# Limits and scaling of the Fuchs–van de Graaf bounds

## The bounds

For density operators $\rho$ and $\sigma$ on a finite-dimensional Hilbert space, define the trace distance, fidelity and infidelity by

$$T=\tfrac12\operatorname{Tr}|\rho-\sigma|,\qquad F=\Big(\operatorname{Tr}\sqrt{\sqrt\sigma\,\rho\sqrt\sigma}\Big)^2,\qquad \varepsilon=1-F .$$

In this convention $F=\langle\psi|\rho|\psi\rangle$ when $\sigma=|\psi\rangle\langle\psi|$.

For two pure states, $\sigma-\rho$ is traceless, has rank at most two and obeys $\operatorname{Tr}(\sigma-\rho)^2=2\varepsilon$. Its nonzero eigenvalues are $\pm\sqrt\varepsilon$, so $T=\sqrt\varepsilon$. By Uhlmann's theorem any pair of states has purifications with the same fidelity. A partial trace cannot increase $T$, so $T\le\sqrt\varepsilon$ in general.

By the Fuchs–Caves theorem, some measurement has outcome distributions $p_k,q_k$ with $\sum_k\sqrt{p_kq_k}=\sqrt F$. Measurement cannot increase $T$ either, so $T\ge\frac12\sum_k|p_k-q_k|\ge\frac12\sum_k(\sqrt{p_k}-\sqrt{q_k})^2=1-\sqrt F$. Together,

$$1-\sqrt F\le T\le\sqrt{1-F}. \tag{1}$$

Pure pairs saturate the upper bound. The pair $\operatorname{diag}(s,1-s,0)$ and $\operatorname{diag}(s,0,1-s)$, with $0\le s\le1$, has $\sqrt F=s$ and $T=1-s$ and saturates the lower one.

The trace distance is also the maximum of $\operatorname{Tr}\Pi(\sigma-\rho)$ over projectors $\Pi$. If $\sigma$ is pure, the choice $\Pi=\sigma$ sharpens (1) to

$$\varepsilon\le T\le\sqrt\varepsilon. \tag{2}$$

## Large and small fidelity

Both $F$ and $T$ are dimensionless, and the bounds do not contain the dimension of the Hilbert space. Their single parameter is $F$.

As $\varepsilon\to0$, the general lower bound is $\varepsilon/2+\varepsilon^2/8+O(\varepsilon^3)$, so purity of one state doubles it at leading order. The ratio of the two ends of (2) is $\varepsilon^{-1/2}$ and diverges: a small infidelity does not fix the order of magnitude of $T$.

As $F\to0$, the small quantity is $1-T$, and

$$\frac F2+\frac{F^2}{8}+O(F^3)\le 1-T\le\begin{cases}\sqrt F&\text{in general},\\ F&\text{for pure }\sigma.\end{cases}$$

With one state pure, $1-T$ is therefore fixed to within a factor of two.

The width $\sqrt\varepsilon-\varepsilon$ of the window (2) vanishes in both limits. Its maximum, $1/4$ at $F=3/4$, marks the crossover between them. The window (1) is widest at $F=1/2$, with width $\sqrt2-1$.

## A GHZ state with dephasing and detuning

Model each of $N$ transmons as a two-level system. The target $\sigma$, which is also the initial state, is the projector on

$$|\mathrm{GHZ}\rangle=\frac{|0\cdots0\rangle+|1\cdots1\rangle}{\sqrt2}.$$

Assume a common angular detuning $\Delta\ge0$ in the rotating frame and independent Markovian dephasing at rate $\gamma>0$:

$$\dot\rho=-i\Delta\sum_j\big[\,|1\rangle\langle1|_j,\rho\,\big]+\frac\gamma2\sum_j(Z_j\rho Z_j-\rho),$$

where $Z_j$ is the Pauli operator of qubit $j$. The populations stay constant, and each qubit adds $-\gamma+i\Delta$ to the logarithmic derivative of the coherence. In the basis $|0\cdots0\rangle,|1\cdots1\rangle$,

$$\rho=\frac12\begin{pmatrix}1&ce^{i\varphi}\\ ce^{-i\varphi}&1\end{pmatrix},\qquad c=e^{-x},\quad\varphi=rx .$$

Dimensional analysis reduces $\gamma$, $\Delta$ and the time $t$ to two groups, and the solution absorbs $N$ into one of them:

$$x=N\gamma t,\qquad r=\Delta/\gamma .$$

At fixed $r$, every characteristic time thus scales as $1/N$. The infidelity is $\varepsilon=(1-c\cos\varphi)/2$. The eigenvalues of $\sigma-\rho$ in this basis are $\pm|1-ce^{i\varphi}|/2$, which gives

$$T^2=\varepsilon^2+\frac{c^2\sin^2\varphi}{4}=\varepsilon-\frac{1-c^2}{4}. \tag{3}$$

The first form shows that pure dephasing, $\varphi=0$, saturates the lower bound in (2). The second shows that a pure phase error, $c=1$, saturates the upper bound.

## Short and long times

For $x\sqrt{1+r^2}\ll1$, expanding the exponentials gives

$$\varepsilon=\frac x2+\frac{r^2-1}{4}x^2+O(x^3),\qquad T=\frac x2\sqrt{1+r^2}\,\Big[1-\frac x2+O(x^2)\Big].$$

Hence $T/\varepsilon\to\sqrt{1+r^2}$: at any finite $r$, the distance starts out linear in the infidelity.

For $r\gg1$, the quadratic term of $\varepsilon$ overtakes the linear one while $\varphi$ is still small. To resolve this crossover, hold $y=r^2x/2$ fixed and expand in $1/r$:

$$\varepsilon=\frac{y(1+y)}{r^2}+O(r^{-4}),\qquad \frac{T^2}{\varepsilon}=\frac{y}{1+y}\left[1+\frac{1-y^2/3}{(1+y)\,r^2}+O(r^{-4})\right].$$

Thus $T\simeq r\varepsilon$ for $y\ll1$, and $T\simeq\sqrt\varepsilon$ for $1\ll y\ll r$. The crossover $y=1$ lies at

$$t_\times=\frac{2\gamma}{N\Delta^2},\qquad \varepsilon_\times\simeq\frac{2}{r^2}.$$

For $x\gg1$, reached by long times or by $N\gg1/(\gamma t)$, the coherence $c$ is small. Then $\varepsilon\to1/2$, and (3) gives

$$T-\varepsilon=\tfrac14e^{-2x}\sin^2\varphi+O(e^{-3x}).$$

The state returns to the lower bound for every $r$.

## Weak and strong detuning at fixed fidelity

Take the first time at which the fidelity falls to a value $1/2<F<1$, and write $f=2F-1$. The condition $c\cos\varphi=f$ gives

$$r=\frac{\varphi}{\ln(\cos\varphi/f)},\qquad T^2=\varepsilon^2+\frac{f^2}{4}\tan^2\varphi . \tag{4}$$

As $\varphi$ rises from $0$ to $\varphi_0=\arccos f$, the ratio $r$ rises monotonically from $0$ to $\infty$, and $T$ rises from $\varepsilon$ to $\sqrt\varepsilon$. The model sweeps the window (2), and $T$ at given $F$ and $r$ is independent of $N$.

For small $r$, $\varphi=rx_0+O(r^3)$ with $x_0=-\ln f$, so

$$T=\varepsilon+\frac{f^2x_0^2}{8\varepsilon}\,r^2+O(r^4). \tag{5}$$

For large $r$, $x=\varphi_0/r+O(r^{-2})$, and the second form of (3) gives

$$T=\sqrt\varepsilon-\frac{\varphi_0}{4r\sqrt\varepsilon}+O(r^{-2}). \tag{6}$$

Define the departure from the lower bound by $T=\sqrt2\,\varepsilon$, which requires $\tan\varphi=2\varepsilon/f$. Define the approach to the upper bound by $T=\sqrt{\varepsilon/2}$, which requires $c^2=f$. By (4), these crossovers lie at

$$r_L=-\frac{2\arctan(2\varepsilon/f)}{\ln(f^2+4\varepsilon^2)},\qquad r_U=-\frac{2\arccos\sqrt f}{\ln f}.$$

As $\varepsilon\to0$, $r_L\to1$ and $r_U\simeq\sqrt{2/\varepsilon}$, in agreement with $\varepsilon_\times$. Between them lies the regime $T\simeq r\varepsilon$. Since $T$ increases with $r$, the ordering $r_L<r_U$ is equivalent to $2\varepsilon^2<\varepsilon/2$. The intermediate regime therefore closes at $F=3/4$.

The plot below shows $T$ from (4) against $\varepsilon$ for the assumed ratios $r$ = 1, 10 and 100, together with the bounds (1) and (2). At small $\varepsilon$ the three curves run parallel to the pure-target lower bound on the logarithmic axes, a factor $\sqrt{1+r^2}$ above it. The curve for $r$ = 1 stays close to that bound, while the other two bend over near $\varepsilon_\times\simeq2/r^2$ and approach the upper bound $\sqrt\varepsilon$.

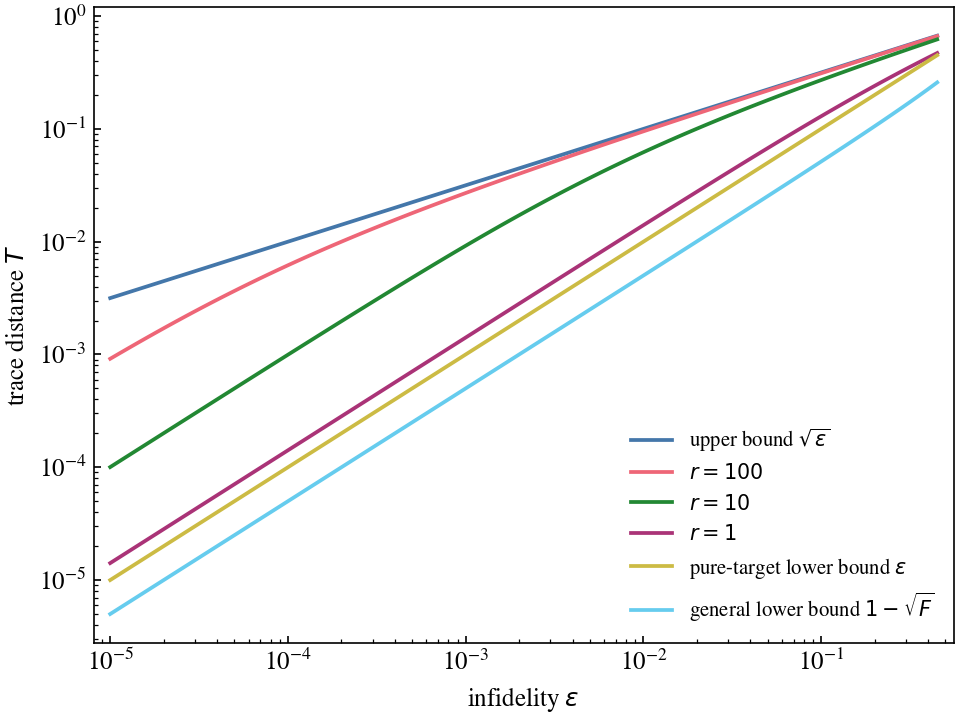

## Numbers for the transmon register

At $F$ = 0.7, the general bounds (1) place $T$ between 0.163 and 0.548. The GHZ target is pure, so the lower bound rises to 0.300. The remaining width is 0.248, against the maximum of $1/4$.

The crossovers are $r_L$ = 3.01 and $r_U$ = 1.93. Here $r_U<r_L$, so for every detuning $T$ lies within a factor $\sqrt2$ of at least one bound.

Assume a model register with $N$ = 5 and $1/\gamma$ = 20 μs. For the assumed ratios $r$ in the table, (4) gives $\varphi$ and $T$, and the fidelity is reached at $t=x/(N\gamma)$.

| $r$ | $t$ (μs) | $T$ from (4) | Expansion of $T$ |
|---|---|---|---|
| 0 | 3.67 | 0.3000 | 0.3000 from (5) |
| 0.3 | 3.52 | 0.3048 | 0.3050 from (5) |
| 1 | 2.69 | 0.3395 | 0.3560 from (5) |
| 10 | 0.443 | 0.5003 | 0.4948 from (6) |
| 100 | 0.0462 | 0.5425 | 0.5424 from (6) |

## Scaling with the number of copies

By Helstrom's theorem, the smallest error probability in distinguishing two equally likely states is $P=(1-T)/2$. For one copy of the register, $P$ lies between 0.226 and 0.350. For $M$ independent copies, measured jointly, the fidelity is $F^M$ and the target remains pure, so (2) gives

$$\frac{1-\sqrt{1-F^M}}{2}\le P\le\frac{F^M}{2}. \tag{7}$$

The crossover is at $M_\times=-1/\ln F=1/\varepsilon-1/2+O(\varepsilon)$. For $M\ll M_\times$, the distance between the $M$-copy states lies between $M\varepsilon$ and $\sqrt{M\varepsilon}$ at leading order. For $M\gg M_\times$, the two sides of (7) approach $F^M/4$ and $F^M/2$, so the fidelity fixes the decay exponent of $P$.

To reach $P\le\delta<1/2$, the condition $F^M\le4\delta(1-\delta)$ is necessary and $F^M\le2\delta$ is sufficient. At $F$ = 0.7 the crossover is $M_\times$ = 2.80. For $\delta$ = 0.01, at least 10 copies are needed and 11 suffice, whatever error produced that fidelity.